# Group-index sum rule for confinement factors

**The rule.** A guided mode of angular frequency $\omega$ has propagation constant $\beta$, effective index $n_{\rm eff}=c\beta/\omega$ and group index $n_g=c\,d\beta/d\omega$. Region $i$ of the cross-section has refractive index $n_i$ and material group index $n_{g,i}=d(\omega n_i)/d\omega$. Then

$$n_g=\sum_i\Gamma_i\,n_{g,i},\qquad \Gamma_i=\left(\frac{\partial n_{\rm eff}}{\partial n_i}\right)_{\omega,\;n_{j\neq i}} .$$

## Comment 1: what is assumed and what is held fixed

The guide is uniform along $z$. Its cross-section consists of regions of fixed shape, each filled with a uniform, isotropic, lossless medium of real index $n_i(\omega)>0$. The permeability is $\mu_0$ everywhere. Fields vary as $e^{i(\beta z-\omega t)}$, with $\beta$ real and positive, and decay exponentially away from the core. One mode is followed along a branch on which $\beta$ and the fields vary smoothly with frequency and with the indices.

Two kinds of derivative occur. In $\Gamma_i$, the index of the whole region $i$ changes while the frequency, the shape and the other indices stay fixed. In $n_g$, the frequency changes and each $n_i(\omega)$ changes with it.

## Comment 2: frequency enters through products with the indices

Put $k_0=\omega/c$. Eliminating the magnetic field from Maxwell's curl equations gives, in region $i$,

$$\nabla\times\nabla\times\mathbf E=(k_0n_i)^2\,\mathbf E .$$

At an interface the tangential parts of $\mathbf E$ and of $\mathbf H$ are continuous. Since $\mathbf H=\nabla\times\mathbf E/(i\omega\mu_0)$ with the same $\omega\mu_0$ on both sides, the second condition is continuity of the tangential part of $\nabla\times\mathbf E$. Neither condition contains an index or a frequency.

The problem for $\beta$ therefore contains frequency and indices through the products $\kappa_i=k_0n_i$ alone. For the chosen branch and a fixed shape,

$$\beta=B(\kappa_1,\kappa_2,\dots).$$

## Comment 3: the proof by the chain rule

At fixed frequency, $n_{\rm eff}=\beta/k_0$ and $\partial\kappa_i/\partial n_i=k_0$, so

$$\Gamma_i=\frac{1}{k_0}\frac{\partial\beta}{\partial n_i}
=\frac{1}{k_0}\frac{\partial B}{\partial\kappa_i}\,k_0
=\frac{\partial B}{\partial\kappa_i}.$$

Now let the frequency vary. Each product is $\kappa_i=\omega n_i(\omega)/c$, hence

$$n_g=c\frac{d\beta}{d\omega}
=c\sum_i\frac{\partial B}{\partial\kappa_i}\frac{d\kappa_i}{d\omega}
=\sum_i\Gamma_i\frac{d(\omega n_i)}{d\omega}
=\sum_i\Gamma_i n_{g,i}.$$

This is the sum rule. Material dispersion is included because $n_i(\omega)$ was differentiated along with the explicit factor $\omega$.

## Comment 4: why the same weights do not give the effective index

Let $L_j$ be the lengths that fix the cross-section. Multiplying all lengths by a factor and dividing all $\kappa_i$ by it divides $\beta$ by the same factor. Differentiating this statement at factor one gives

$$\sum_i\kappa_i\frac{\partial\beta}{\partial\kappa_i}-\sum_jL_j\frac{\partial\beta}{\partial L_j}=\beta .$$

Division by $k_0$ turns it into

$$\sum_i\Gamma_in_i=n_{\rm eff}+\sum_jL_j\frac{\partial n_{\rm eff}}{\partial L_j}.$$

The last sum is the geometric contribution to the group index. Subtracting this relation from the sum rule separates the two sources of dispersion:

$$n_g=n_{\rm eff}+\sum_jL_j\frac{\partial n_{\rm eff}}{\partial L_j}+\sum_i\Gamma_i(n_{g,i}-n_i).$$

## Comment 5: the factor as a field integral

Take two modes at the same frequency, one for indices $n$ and one for slightly changed indices $n'$. Write their profiles as $\mathbf e,\mathbf h$ and $\mathbf e',\mathbf h'$. The curl equations $\nabla\times\mathbf E=i\omega\mu_0\mathbf H$ and $\nabla\times\mathbf H=-i\omega\varepsilon_0n^2\mathbf E$ give

$$\nabla\cdot(\mathbf E^*\times\mathbf H'+\mathbf E'\times\mathbf H^*)
=i\omega\varepsilon_0(n'^2-n^2)\,\mathbf E^*\cdot\mathbf E' ,$$

because the two magnetic terms cancel. Integrate over the cross-section. The transverse part of the divergence gives nothing: the fields decay outward, and the tangential fields are continuous at the interfaces. The $z$ derivative gives a factor $i(\beta'-\beta)$:

$$(\beta'-\beta)\int\hat{\mathbf z}\cdot(\mathbf e^*\times\mathbf h'+\mathbf e'\times\mathbf h^*)\,dA
=\omega\varepsilon_0\int(n'^2-n^2)\,\mathbf e^*\cdot\mathbf e'\,dA .$$

Let $n'_i=n_i+\delta n_i$ in region $i$ alone. To first order $n'^2-n^2=2n_i\,\delta n_i$ there, and the bracket on the left becomes $2\,{\rm Re}(\mathbf e\times\mathbf h^*)$. Thus

$$\Gamma_i=\frac{c\,\varepsilon_0n_i\displaystyle\int_i|\mathbf e|^2dA}{\displaystyle\int{\rm Re}(\mathbf e\times\mathbf h^*)\cdot\hat{\mathbf z}\,dA}.$$

The numerator contains all three components of $\mathbf e$, including the longitudinal one. The denominator is twice the guided power. This ratio is not a fraction of one quantity held in region $i$, so its form sets no upper limit of one. For a mode that carries power toward $+z$, every $\Gamma_i$ is positive.

## Comment 6: the sum rule as an energy balance

For a single mode the divergence of $\mathbf E\times\mathbf H^*$ is $i\omega(\mu_0|\mathbf H|^2-\varepsilon_0n^2|\mathbf E|^2)$. The $z$ dependence of the product cancels because $\beta$ is real. Integration over the cross-section gives

$$\int\mu_0|\mathbf h|^2dA=\int\varepsilon_0n^2|\mathbf e|^2dA .$$

Brillouin's energy density for a lossless dispersive medium is $\tfrac14\left[\varepsilon_0\,\frac{d(\omega n^2)}{d\omega}|\mathbf e|^2+\mu_0|\mathbf h|^2\right]$. With $n_g^{\rm mat}=d(\omega n)/d\omega$ for the local medium, $d(\omega n^2)/d\omega=2n\,n_g^{\rm mat}-n^2$. The energy per unit length is therefore

$$U=\frac{\varepsilon_0}{2}\int n\,n_g^{\rm mat}|\mathbf e|^2dA .$$

If $P$ is the guided power, the integral for $\Gamma_i$ gives $cU/P=\sum_i\Gamma_in_{g,i}=n_g$. Energy thus moves at the group velocity $c/n_g$. The integrals of $\mu_0|\mathbf h|^2$ and $\varepsilon_0n^2|\mathbf e|^2$ were equated over the whole cross-section, so a single product $\Gamma_in_{g,i}$ need not measure the energy inside region $i$.

## Comment 7: what the sum rule says about values above one

Let all $n_{g,i}$ be positive and let the mode carry power forward. Dropping positive terms from the sum gives a bound:

$$\Gamma_i\le\frac{n_g}{n_{g,i}} .$$

A factor above one therefore requires $n_g>n_{g,i}$. This condition is necessary, but the other regions also take a share of the sum. Solving the rule for one factor gives the full criterion:

$$\Gamma_i>1\quad\Longleftrightarrow\quad n_g-\sum_{j\ne i}\Gamma_jn_{g,j}>n_{g,i}.$$

If $n_g$ exceeds every material group index, the sum of all factors exceeds one. That alone does not place any individual factor above one. The sum rule permits such a value, and its existence needs an example.

## Comment 8: a solvable guide that supplies the example

Take a slab of thickness $t$ and index $n_1$ between two half-spaces of index $n_2<n_1$. The previous results hold with integrals taken per unit width. In the lowest transverse-electric mode the field is parallel to the layers. It varies as $\cos(2ux/t)$ for $|x|<t/2$ and as $\cos u\;e^{-g(2|x|/t-1)}$ outside, where

$$u\tan u=g,\qquad u^2+g^2=V^2,\qquad V=\frac{k_0t}{2}\sqrt{n_1^2-n_2^2},\qquad 0<u<\frac{\pi}{2}.$$

Let $\eta$ be the part of $\int|\mathbf e|^2dx$ that lies inside the slab. Integrating the squared field gives

$$\eta=\frac{1+\dfrac{\sin2u}{2u}}{1+\dfrac{\sin2u}{2u}+\dfrac{\cos^2u}{g}} .$$

The mode equation implies $\cos u=u/V$ and $\sin u=g/V$. The denominator then equals $1+1/g$, and

$$\eta=1-\frac{u^2}{V^2(1+g)} .$$

In this polarisation ${\rm Re}(\mathbf e\times\mathbf h^*)\cdot\hat{\mathbf z}=\beta|\mathbf e|^2/(\omega\mu_0)$, so the field integral becomes $\Gamma_1=(n_1/n_{\rm eff})\,\eta$. Using $n_1^2-n_{\rm eff}^2=u^2(n_1^2-n_2^2)/V^2$,

$$\Gamma_1-1=\frac{u^2\left[(n_1^2-n_2^2)(1+g)-n_1(n_1+n_{\rm eff})\right]}{n_{\rm eff}\,(n_1+n_{\rm eff})\,V^2(1+g)} .$$

As $t$ grows at fixed indices and frequency, $u$ stays below $\pi/2$ and $g$ grows without bound. The term $n_1(n_1+n_{\rm eff})$ stays below $2n_1^2$. The square bracket is therefore positive for every sufficiently thick slab, and there $\Gamma_1>1$. This proves that a confinement factor can exceed one.

The core factor $\Gamma_1$ is compared with the fraction $\eta$ of $\int|\mathbf e|^2dx$ inside the slab as the thickness $t$ varies, for assumed indices $n_1=$ 3.5 and $n_2=$ 1.45 at a vacuum wavelength of 1550 nm. The fraction stays below one throughout, whereas the core factor crosses one and remains above it up to the largest thickness shown.

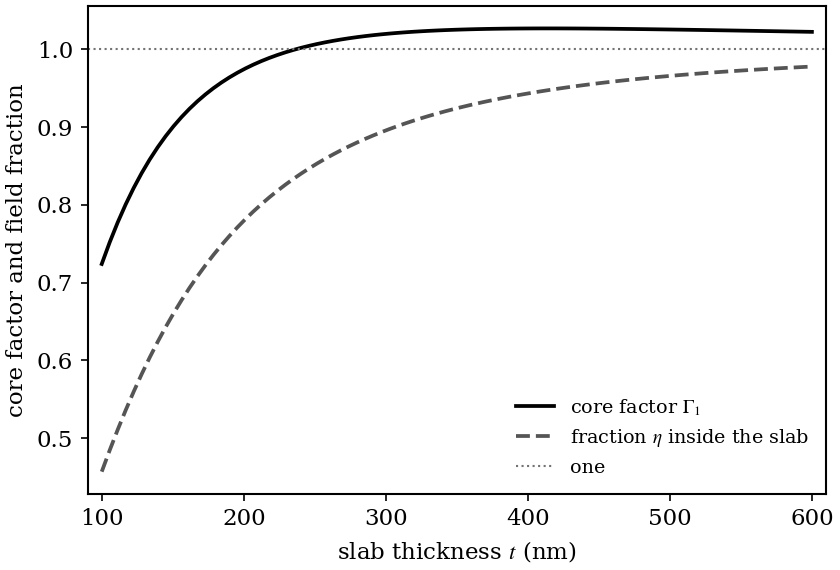

## Comment 9: what such a value means for absorption

Let $\beta$ be analytic in $n_i$ near its real value, and add a small imaginary part to that index. A plane wave in the bulk medium then loses power at the rate $\alpha_i=2k_0\,{\rm Im}\,n_i$. The mode loses power at the rate $2\,{\rm Im}\,\beta$, which to first order is

$$2k_0\Gamma_i\,{\rm Im}\,n_i=\Gamma_i\alpha_i .$$

With $\Gamma_i>1$, the mode loses a larger fraction of its power per unit length than the plane wave does.

## Comment 10: numerical illustration for a strip

Consider a model of a silicon strip in oxide, of width $W=$ 450 nm and height $t=$ 220 nm, at a vacuum wavelength of 1550 nm. The assumed indices are $n_1=$ 3.5 for the core and $n_2=$ 1.45 for the cladding. The assumed material group indices are $n_{g,1}=$ 3.6 and $n_{g,2}=$ 1.46.

The mode with its main electric field along the width is described by the effective-index model, which replaces the strip by two slab problems. The first is the slab of Comment 8 with thickness $t$; its effective index is called $s$. The second is a slab of thickness $W$ and index $s$ in the cladding medium, with the main electric field normal to its faces. The two equations are

$$F=u\sin u-g\cos u=0,\qquad G=n_2^2\,p\sin p-s^2q\cos p=0,$$

$$u=\frac{k_0t}{2}\sqrt{n_1^2-s^2},\qquad g=\frac{k_0t}{2}\sqrt{s^2-n_2^2},$$

$$p=\frac{k_0W}{2}\sqrt{s^2-n_{\rm eff}^2},\qquad q=\frac{k_0W}{2}\sqrt{n_{\rm eff}^2-n_2^2}.$$

The first equation fixes $k_0s$ from $k_0n_1$ and $k_0n_2$. After multiplication by $k_0^2$, the second fixes $\beta$ from $k_0s$ and $k_0n_2$. The model thus has the form $\beta=B(\kappa_1,\kappa_2)$, and the proof in Comment 3 applies to it unchanged.

Implicit differentiation gives the factors:

$$\frac{\partial s}{\partial n_i}=-\frac{\partial F/\partial n_i}{\partial F/\partial s},\qquad
\Gamma_1=-\frac{\partial G/\partial s}{\partial G/\partial n_{\rm eff}}\frac{\partial s}{\partial n_1},$$

$$\Gamma_2=-\frac{1}{\partial G/\partial n_{\rm eff}}\left(\frac{\partial G}{\partial s}\frac{\partial s}{\partial n_2}+\frac{\partial G}{\partial n_2}\right).$$

The roots are $s=$ 2.872 and $n_{\rm eff}=$ 2.443. The contributions to the group index are:

| Region | $\Gamma_i$ | $n_{g,i}$ | $\Gamma_in_{g,i}$ |
|---|---:|---:|---:|
| Core | 1.015 | 3.6 | 3.653 |
| Cladding | 0.2810 | 1.46 | 0.4103 |
| Sum | 1.296 | | 4.063 |

For a separate evaluation, let each index vary linearly with frequency at the slope set by its group index. Solve both slab equations at frequencies raised and lowered by the fraction 0.001, and take the central difference of $\omega n_{\rm eff}$ with respect to $\omega$. The result is $n_g=$ 4.063, in agreement with the sum.

The model's group index exceeds that of its core material. After the cladding's share is subtracted, the remainder still exceeds $n_{g,1}$, so the criterion of Comment 7 is met. The core factor is $\Gamma_1=$ 1.015, above one and below the bound $n_g/n_{g,1}=$ 1.129.